Dear colleague,

Between an ammonia dose and the next HF exposure of SiO₂, the purge has to wait for the ammonia that the reactor walls give back. I compare two ways of choosing that purge. The first fits one residence time to the early pressure decay, and it is wrong. The second follows the release from wall sites with a spread of desorption energies. It gives a rate that falls as $1/t$ and a purge that grows as the inverse of the tolerated carry-over.

## Model and conventions

The clock starts, $t=0$, at the end of the ammonia dose. The purge lasts $t_p$, and the HF exposure runs from $t_p$ to $t_p+t_B$. The carry-over $C$ is the number of ammonia molecules released per unit wall area during the HF exposure, and $\theta$ is its tolerated value. The release rate $J(t)$ is also counted per unit wall area.

The premises are these:

- Each ammonia dose leaves the walls with the same density $n$ of adsorbed molecules, per unit area and unit desorption energy, constant from $E_\mathrm{lo}$ to $E_\mathrm{hi}$ and zero outside.
- Each molecule desorbs by a first-order step with rate constant $r(E)=\nu e^{-E/k_\mathrm{B}T}$, with one prefactor $\nu$ for all sites.
- Released molecules do not readsorb, and HF does not alter the release.
- Gas and walls share the temperature $T$. The ammonia partial pressure follows the release without delay, so that pumping at volume rate $S$ balances release from wall area $A$:

$$p(t)=\frac{A\,k_\mathrm{B}T}{S}\,J(t). \tag{1}$$

The walls are at 350 K, the HF exposure lasts 5 s, and the tolerance is $\theta$ = 10¹¹ cm⁻². The other parameters are assumed: $n$ = 10¹⁴ cm⁻² eV⁻¹, $\nu$ = 10¹³ s⁻¹, $E_\mathrm{lo}$ = 0.7 eV, $E_\mathrm{hi}$ = 1.3 eV, $A$ = 0.2 m², $S$ = 0.05 m³/s and a gas volume $V$ = 1000 cm³. All results below therefore belong to this model reactor. Its pressure readings are made up too: they are computed from the release law derived further down.

## The wrong attempt

**This attempt is wrong, and so is the purge time it ends with.**

Two early readings are taken, $p_1$ = 5.83 × 10⁻⁴ Pa at $t_1$ = 1 s and $p_2$ = 2.91 × 10⁻⁴ Pa at $t_2$ = 2 s. An exponential through both has the residence time

$$\tau=\frac{t_2-t_1}{\ln(p_1/p_2)}, \tag{2}$$

which is 1.44 s. Equation (1) turns the first reading into a release rate, $J_1=Sp_1/(Ak_\mathrm{B}T)$. The attempt then writes, for every later time,

$$J(t)=J_1\,e^{-(t-t_1)/\tau},\qquad t\ge t_1. \tag{3}$$

Integration over the HF exposure gives

$$C=\int_{t_p}^{t_p+t_B}J\,dt=J_1\tau\,e^{-(t_p-t_1)/\tau}\left(1-e^{-t_B/\tau}\right). \tag{4}$$

Setting $C=\theta$ and solving for the purge gives

$$t_p^{\text{wrong}}=t_1+\tau\ln\!\left[\frac{J_1\tau\,(1-e^{-t_B/\tau})}{\theta}\right]. \tag{5}$$

The answer is a purge of 6.40 s. According to (5), a tolerance ten times smaller costs another $\tau\ln 10$, which is 3.32 s.

## The symptom

If (3) held, the same fit applied to a later pair of readings would return the same $\tau$. Here are the two early readings and two later ones, beside the extrapolation.

| $t$ (s) | $p$ in the model reactor (Pa) | $p$ from the early exponential (Pa) | $t\,p$ in the model reactor (Pa s) |
|---|---|---|---|
| 1 | 5.83 × 10⁻⁴ | 5.83 × 10⁻⁴ | 5.83 × 10⁻⁴ |
| 2 | 2.91 × 10⁻⁴ | 2.91 × 10⁻⁴ | 5.83 × 10⁻⁴ |
| 10 | 5.83 × 10⁻⁵ | 1.14 × 10⁻⁶ | 5.83 × 10⁻⁴ |
| 20 | 2.91 × 10⁻⁵ | 1.11 × 10⁻⁹ | 5.83 × 10⁻⁴ |

The last pair gives a residence time of 14.4 s instead of 1.44 s. The fitted time has grown in proportion to the time at which it was fitted. It is therefore a property of the chosen window, and the reactor has no single residence time to find.

The last column shows what does stay put: the product $t\,p$. For a pressure proportional to $1/t$, a fit between $t$ and $2t$ returns $\tau=t/\ln 2$, which is the growth seen here.

A second sign is the pump-out time of the gas, $V/S$ = 0.0200 s. The fitted 1.44 s is longer than that, so the fit does not measure the emptying of the gas volume.

## The faulty line

Equation (2) is sound as the definition of a slope between two readings. Equations (4) and (5) follow correctly from (3). The fault is (3) itself: it carries a slope found between $t_1$ and $t_2$ to all later times.

That step needs one rate constant for all the molecules on the wall. With a spread of rate constants, the fast sites empty first and leave the slow ones behind. The derivation below turns this into a sign: beyond $t_2$, the extrapolated exponential lies below the true release.

## The mended derivation

**Release rate.** Molecules at energy $E$ decay independently, so at time $t$ their remaining density is $n\,e^{-r(E)t}$. The total release rate is

$$J(t)=\int_{E_\mathrm{lo}}^{E_\mathrm{hi}} n\,r(E)\,e^{-r(E)t}\,dE. \tag{6}$$

Change the variable from $E$ to $r$. Since $r=\nu e^{-E/k_\mathrm{B}T}$, we have $r\,dE=-k_\mathrm{B}T\,dr$. The lower energy corresponds to the largest rate constant, $r_\mathrm{max}=r(E_\mathrm{lo})$, and the upper energy to the smallest, $r_\mathrm{min}=r(E_\mathrm{hi})$. Reversing the limits absorbs the minus sign:

$$J(t)=n k_\mathrm{B}T\int_{r_\mathrm{min}}^{r_\mathrm{max}}e^{-rt}\,dr
= n k_\mathrm{B}T\;\frac{e^{-r_\mathrm{min}t}-e^{-r_\mathrm{max}t}}{t}. \tag{7}$$

The numerator is at most 1. Because $e^{-y}\ge 1-y$, it is at least $1-r_\mathrm{min}t-e^{-r_\mathrm{max}t}$. So when $r_\mathrm{max}t\gg1$ and $r_\mathrm{min}t\ll1$,

$$J(t)\simeq\frac{a}{t},\qquad a=n k_\mathrm{B}T. \tag{8}$$

Here $a$ = 3.02 × 10¹² cm⁻². At the first reading $r_\mathrm{max}t_1$ is 833, and $1/r_\mathrm{min}$ is 5.24 × 10⁵ s. The times used in this letter lie between these two ends of the window.

Equation (8) also lets us check the premise behind (1). The full gas balance contains a storage term $V\,dp/dt$ beside the pumping term $Sp$. For $p\propto1/t$ the ratio of their magnitudes is $V/(St)$, which is 2.0 % at $t_1$ and falls from there.

**Why the early exponential falls short.** Differentiate the logarithm of (7). With averages taken over $r_\mathrm{min}<r<r_\mathrm{max}$ with weight $e^{-rt}$,

$$-\frac{d\ln J}{dt}=\langle r\rangle,\qquad
\frac{d^2\ln J}{dt^2}=\langle r^2\rangle-\langle r\rangle^2>0. \tag{9}$$

The second derivative is the variance of $r$ with this weight. It is positive, so $\ln J$ is a convex function of time. The exponential (3) is a straight line for $\ln J$ through two points of that curve, and a convex curve lies above such a line outside the two points. For any purge with $t_p\ge t_2$, the attempt therefore underestimates the carry-over. In the limit (8), $\langle r\rangle=1/t$: the momentary residence time is the time already elapsed.

**Carry-over.** Integrating (8) over the HF exposure gives

$$C=\int_{t_p}^{t_p+t_B}\frac{a}{t}\,dt=n k_\mathrm{B}T\,\ln\!\left(1+\frac{t_B}{t_p}\right). \tag{10}$$

The same result can be read from the energy axis. The fraction of sites still filled is

$$e^{-r(E)t}=\exp\!\left[-e^{-(E-E^*)/k_\mathrm{B}T}\right],\qquad E^*(t)=k_\mathrm{B}T\ln(\nu t). \tag{11}$$

This is a front of fixed shape, centred near $E^*$, with empty sites below and filled sites above. From $t_p$ to $t_p+t_B$ it moves up by $k_\mathrm{B}T\ln(1+t_B/t_p)$. While the front is well inside the energy window, the number released is $n$ times that shift, which is (10).

In this picture the tolerance is an allowed advance of the front, $\theta/n$ = 1 meV. Each equal step in energy takes an equal factor in time, so a slow advance has to be bought with a long wait.

**Purge time.** Set $C=\theta$ in (10) and solve:

$$t_p=\frac{t_B}{e^{\theta/a}-1}. \tag{12}$$

To see how this depends on $\theta$, bound the integral in (10). Since $1/t$ decreases, the integral is less than $t_B/t_p$. Since $1/t$ is convex, the integral is greater than $t_B$ times the midpoint value $1/(t_p+t_B/2)$. With the integral equal to $\theta/a$, these two bounds give

$$\frac{a\,t_B}{\theta}-\frac{t_B}{2}<t_p<\frac{a\,t_B}{\theta}. \tag{13}$$

For $\theta\ll a$ the purge is therefore

$$t_p\simeq\frac{n k_\mathrm{B}T\,t_B}{\theta}. \tag{14}$$

It grows as the inverse of the tolerance, where (5) has a logarithm.

The tolerance $\theta$ is varied in the plot of the purge times from (12) and (5), with $T$ = 350 K, $t_B$ = 5 s, $n$ = 10¹⁴ cm⁻² eV⁻¹ and the other parameters of the model reactor held fixed. Towards small $\theta$ the mended purge climbs steeply, while the wrong one rises only slowly and stays below it over the whole range shown.

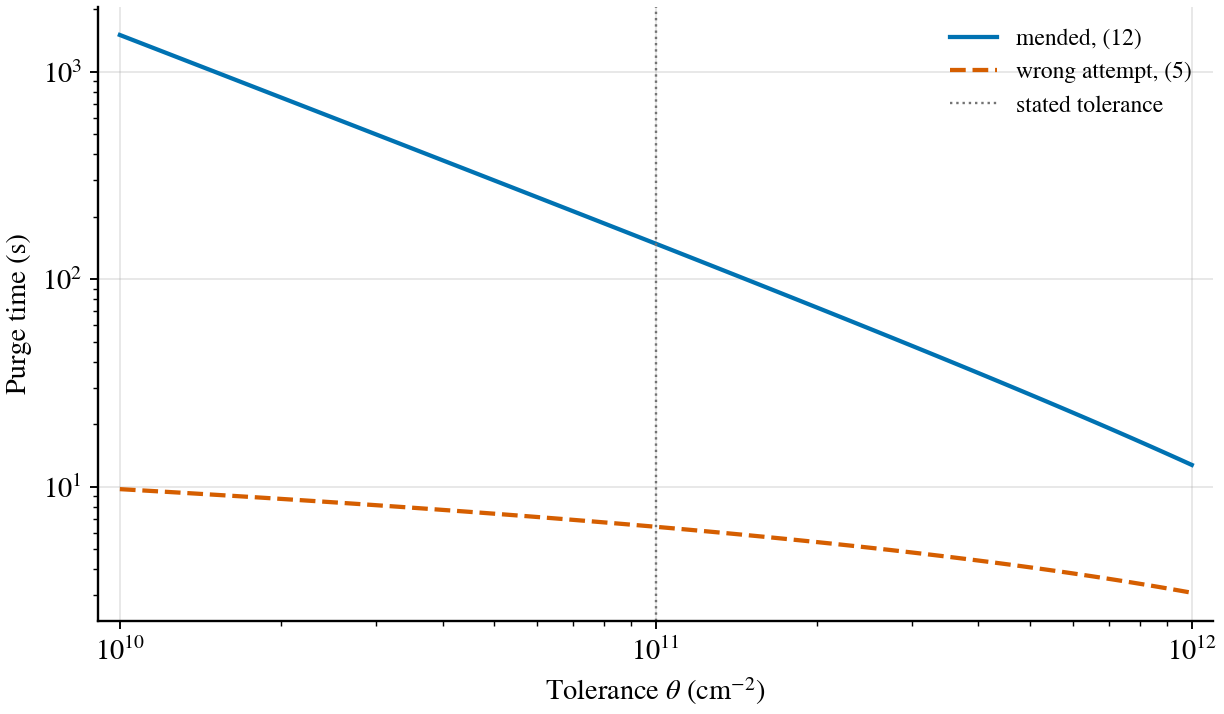

## Size of the error

For the stated tolerance, (12) requires a purge of 148 s. The attempt prescribed 6.40 s, which is too short by a factor of 23.2.

If the HF exposure nevertheless starts after the attempted purge, (10) gives a carry-over of 1.74 × 10¹² cm⁻². That is 17.4 times the tolerance. On the energy axis, the front advances by 17.4 meV during the exposure instead of the allowed 1 meV.

Tightening the tolerance widens the gap:

| Tolerance (cm⁻²) | Wrong purge (s) | Mended purge (s) | Carry-over after wrong purge, in units of the tolerance |
|---|---|---|---|
| 10¹¹ | 6.40 | 148 | 17.4 |
| 1.00 × 10¹⁰ | 9.72 | 1510 | 125 |

The finite energy window changes little here. By the bounds below (7), the true release lies below $a/t$ by a fraction of at most $r_\mathrm{min}t+e^{-r_\mathrm{max}t}$. At the end of the HF exposure after the longer mended purge in the table, the first term is 0.29 %, and the second is smaller still. The sign also helps: the true carry-over is no larger than (10), so the purge from (12) meets the tolerance.

## What to do with your pressure trace

Plot $t\,p$ against $t$, with $t$ counted from the end of the ammonia dose. Where the plot is flat, (1) and (8) turn its height into the amplitude you need:

$$a=\frac{S\,t\,p(t)}{A\,k_\mathrm{B}T}. \tag{15}$$

Put this $a$ into (12). Neither $\nu$ nor the edges of the energy window have to be known for that step.

The flat part has to reach far enough, though. A reading at time $t$ tests $n$ near the energy $E^*(t)$. The last reading in the first table probes sites near 0.9932 eV, while the end of the HF exposure after the mended purge probes sites near 1.055 eV. Between these energies the constancy of $n$ is a premise of the model. On your reactor, a trace that runs to $t_p+t_B$ without HF would test it.

Two more consequences follow from (12):

- The purge is proportional to $t_B$. Halving the HF exposure at fixed $\theta$ halves the purge, because the carry-over depends on the two times through their ratio.
- At fixed $n$, hotter walls need a longer purge while the front stays inside the window, because $a$ is proportional to $T$. Heating moves the front to higher energies, but it also enlarges the advance during the HF exposure. Lowering $n$ reduces $a$ directly, and for $\theta\ll a$ it shortens the purge in the same proportion.